A one-dimensional simulation sends out light of wavelength $\lambda = 6200$ Å as a train of field kicks, one per time step $dt$. Each kick is a Gaussian of standard deviation $s$, the "width", and its strength follows the oscillation of the light. Overlapping kicks add their amplitudes, which changes the energy sent out. Replacing the sum over kicks by an integral gives the enhancement as $\Lambda/(c\,dt)$, where $c$ is the speed of light and $\Lambda = 2\sqrt{\pi}\,s\,e^{-(2\pi s/\lambda)^2}$.

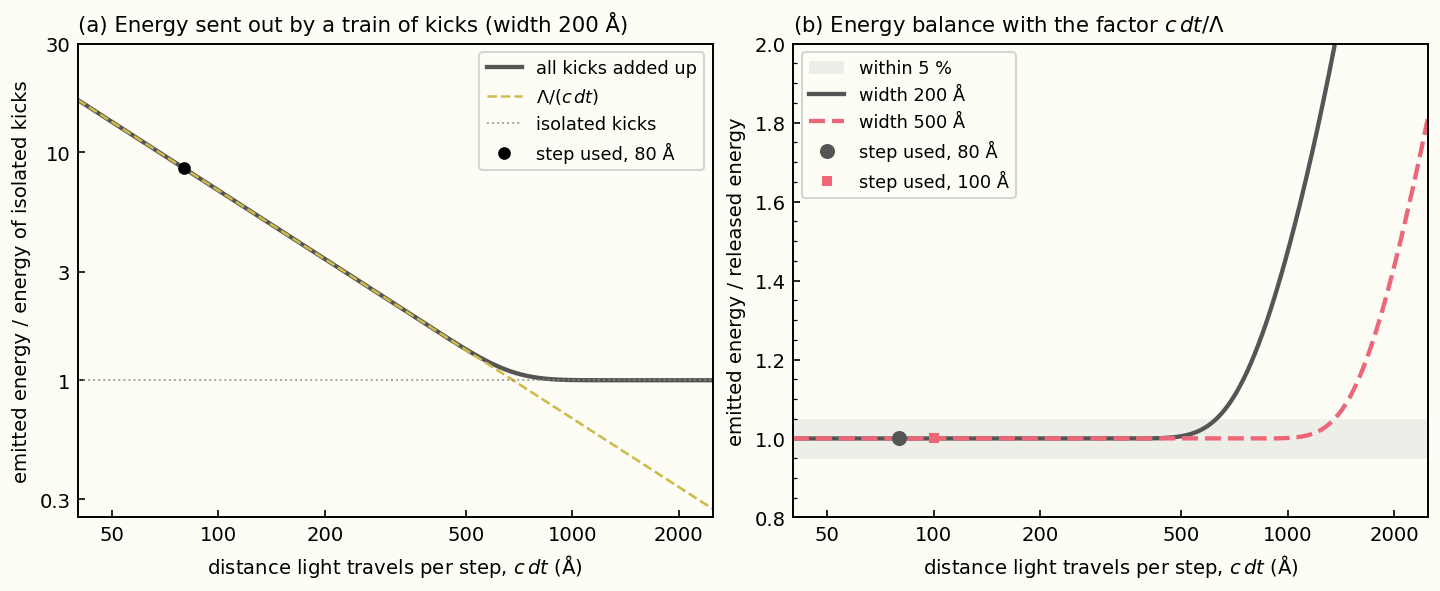

In panel (a), follow the dashed line to 400 Å. Successive kicks are now two widths apart, yet the line still lies on the full sum: for smooth Gaussians, even a coarse sum can match its integral closely.

Panel (b) shows the limit. Each kick's energy has been multiplied by $c\,dt/\Lambda$, so a value of 1 means perfect balance. The dark curve leaves the 5 % band slightly above 600 Å, or about three widths. Find where the salmon curve leaves it and divide by 500 Å: the answer is somewhat below three. For both emitters, the simple formula therefore holds within 5 % from the shortest step drawn up to $c\,dt = 2.5\,s$.